Failure shares of competing Weibull modes with equal slope

Premises and conventions

A transistor can fail by any of n modes, numbered i = 1, …, n. Mode i has a latent failure time T_i, the time at which it would break the device if no other mode had done so earlier. The device fails at the first of these times,

T = min(T_1, …, T_n),

and J denotes the mode whose latent time is the smallest. Three premises are used.

(a) The latent times are statistically independent.

(b) Each latent time follows a Weibull law with scale η_i > 0. The probability that mode i has not yet struck at time t ≥ 0 is

S_i(t) = P(T_i > t) = exp[−(t/η_i)^b].   (1)

(c) The slope b > 0 is the same for all modes.

The stress is held constant, so that b and the η_i are constants. Since the T_i are independent and have continuous distributions, two of them coincide with probability zero, and J is defined with probability one.

The density of T_i is f_i = −dS_i/dt, and its hazard is the failure rate among survivors, h_i = f_i/S_i. From (1), for t > 0,

h_i(t) = −d ln S_i/dt = b t^(b−1) η_i^(−b).   (2)

Step 1: the hazards add

The device survives to time t if and only if every latent time exceeds t. By independence the probabilities multiply:

S(t) = P(T > t) = S_1(t) S_2(t) … S_n(t).   (3)

The logarithm turns the product into a sum, and differentiation gives the hazard of the device,

h(t) = −d ln S/dt = h_1(t) + … + h_n(t).   (4)

This step uses independence and the existence of the densities, but not the Weibull form.

Step 2: the first failure is Weibull

Inserting (1) into (3) gives

S(t) = exp[−t^b Σ_i η_i^(−b)].

The common slope allows t^b to be taken out of the sum. Define η by

η^(−b) = Σ_i η_i^(−b).   (5)

Then

S(t) = exp[−(t/η)^b],   F(t) = 1 − S(t),   (6)

which is a Weibull law with the same slope b and scale η. For n ≥ 2 the sum in (5) exceeds each of its terms, so η is smaller than every η_i.

Step 3: the probability of failing by mode i before time t

Suppose that T_i has the value s. Mode i is then the cause of failure if and only if all other latent times exceed s. By independence this has probability Π_(j≠i) S_j(s). Weighting with the density of T_i and integrating over s gives

P(J = i, T ≤ t) = ∫₀^t f_i(s) Π_(j≠i) S_j(s) ds.

Since f_i = h_i S_i, the factor S_i completes the product (3):

P(J = i, T ≤ t) = ∫₀^t h_i(s) S(s) ds.   (7)

Now insert (2) and (6):

P(J = i, T ≤ t) = ∫₀^t b s^(b−1) η_i^(−b) exp[−(s/η)^b] ds.

Substitute u = (s/η)^b, for which du = b s^(b−1) η^(−b) ds. The prefactor becomes b s^(b−1) η_i^(−b) ds = (η/η_i)^b du, and therefore

P(J = i, T ≤ t) = (η/η_i)^b ∫₀^((t/η)^b) e^(−u) du = (η/η_i)^b F(t).   (8)

Step 4: the shares and their independence of time

As t → ∞, F(t) → 1, and (8) gives the share of all failures caused by mode i:

p_i = P(J = i) = (η/η_i)^b.   (9)

By (5) the shares sum to η^b Σ_i η_i^(−b) = 1, as they must. With (9), equation (8) reads

P(J = i, T ≤ t) = P(J = i) P(T ≤ t)   for every i and every t ≥ 0.   (10)

This is the statement that the cause J and the failure time T are independent. Early failures and late failures are divided among the modes in the same proportions.

The same conclusion follows from the hazards. By (7), failures by mode i occur at the rate h_i S, and all failures at the rate h S. The share of mode i among failures at time t is thus

P(J = i | T = t) = h_i(t)/h(t).   (11)

With (2) the factor b t^(b−1) cancels, and the ratio is η_i^(−b)/Σ_j η_j^(−b) = p_i.

The common slope is what makes this cancellation possible. For two independent modes with slopes b_1 and b_2, the hazards have the ratio

h_1/h_2 = (b_1/b_2) (η_2^(b_2)/η_1^(b_1)) t^(b_1−b_2).

If b_1 ≠ b_2, this ratio varies with t, and by (11) so do the shares.

Consequences

Mean failure time by cause. By (10), the failures caused by mode i have the same time distribution F as all failures together. Their mean is

E(T | J = i) = ∫₀^∞ η u^(1/b) e^(−u) du = η Γ(1 + 1/b),   (12)

where Γ is the gamma function. It contains η and not η_i, so a comparison of mean failure times by cause does not reveal which mode has the larger scale. The shares do: solving (9) for η_i gives

η_i = η p_i^(−1/b).   (13)

Removal of competitors. If all modes except i are removed and the law of mode i is unchanged, the scale rises from η to η_i, that is, by the factor p_i^(−1/b).

Many transistors. Let N identical transistors fail independently, and let a circuit fail with the first of them. Each mode then occurs N times, and its total hazard is N h_i. By (2) this replaces η_i by η_i N^(−1/b), and by (5) it replaces η by η N^(−1/b). The common factor cancels in (9), so the shares are the same for the circuit as for one transistor.

Numerical illustration: gate dielectric and spacer of a FinFET

Consider a model FinFET with its gate at a constant bias and its source and drain contacts grounded. Breakdown of the gate dielectric is mode G; breakdown of the spacer between gate and contact is mode S. The two modes are assumed independent, with an assumed common slope b = 1.5 and assumed scales η_G = 40000 s and η_S = 80000 s under this stress. The results below belong to this model.

For two modes, taking η_G^(−b) out of the sum in (5) gives

η = η_G [1 + (η_G/η_S)^b]^(−1/b) = 3.27 × 10⁴ s.

The shares follow from (9):

p_G = (η/η_G)^b = 0.739,   p_S = (η/η_S)^b = 0.261.

The gate dielectric causes the larger share, and the two shares sum to 1.

The gate dielectric's share of the failures at time t, h_G/(h_G + h_S) by (11), is plotted against t for spacer slopes b_S = 1.0, 1.5 and 2.0, with the gate slope held at 1.5 and the scales at η_G = 40000 s and η_S = 80000 s. With the common slope the share stays at p_G = 0.739 at all times. It rises with time if the spacer has the smaller slope and falls if the spacer has the larger one.

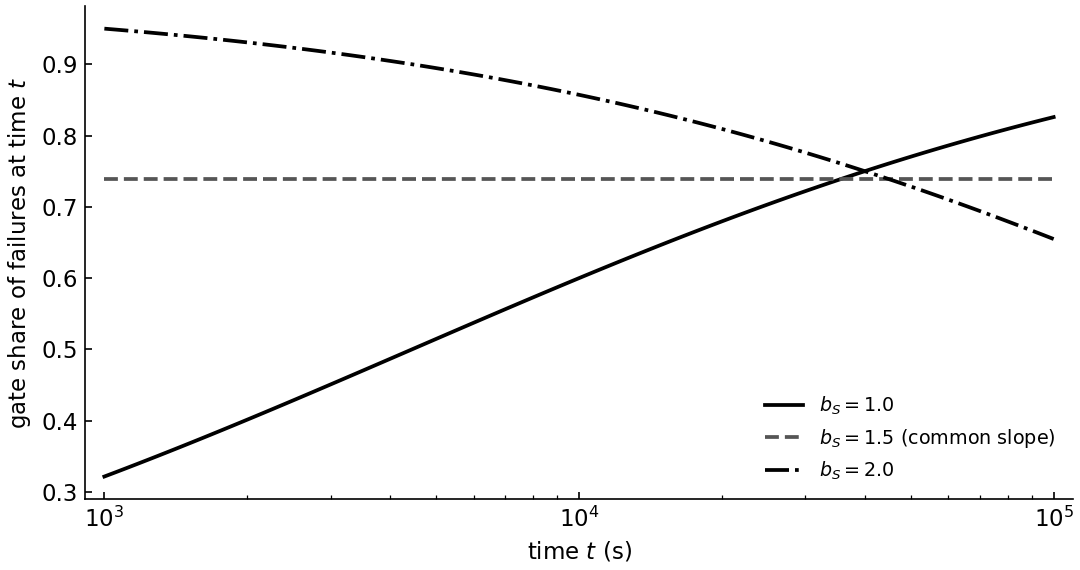

Let 500 such transistors be stressed for t = 10000 s. The fraction expected to have failed is F(t) = 1 − exp[−(t/η)^b] = 0.156. By (8), the expected numbers of failures are:

Gate dielectric: 57.5
Spacer: 20.3
Both modes together: 77.8

The mean failure time, if the test is continued until every transistor has failed, is η Γ(1 + 1/b) = 2.95 × 10⁴ s. By (12) this is the expected mean for the gate failures and for the spacer failures alike, although the assumed scales differ.

If the spacer mode were removed and the gate dielectric left unchanged, the scale would rise from η to η_G, a factor p_G^(−1/b) = 1.22. For a circuit of 1000 of these transistors with both modes present, the scale of the first failure is η N^(−1/b) = 327 s, while the gate dielectric still causes the fraction 0.739 of first failures.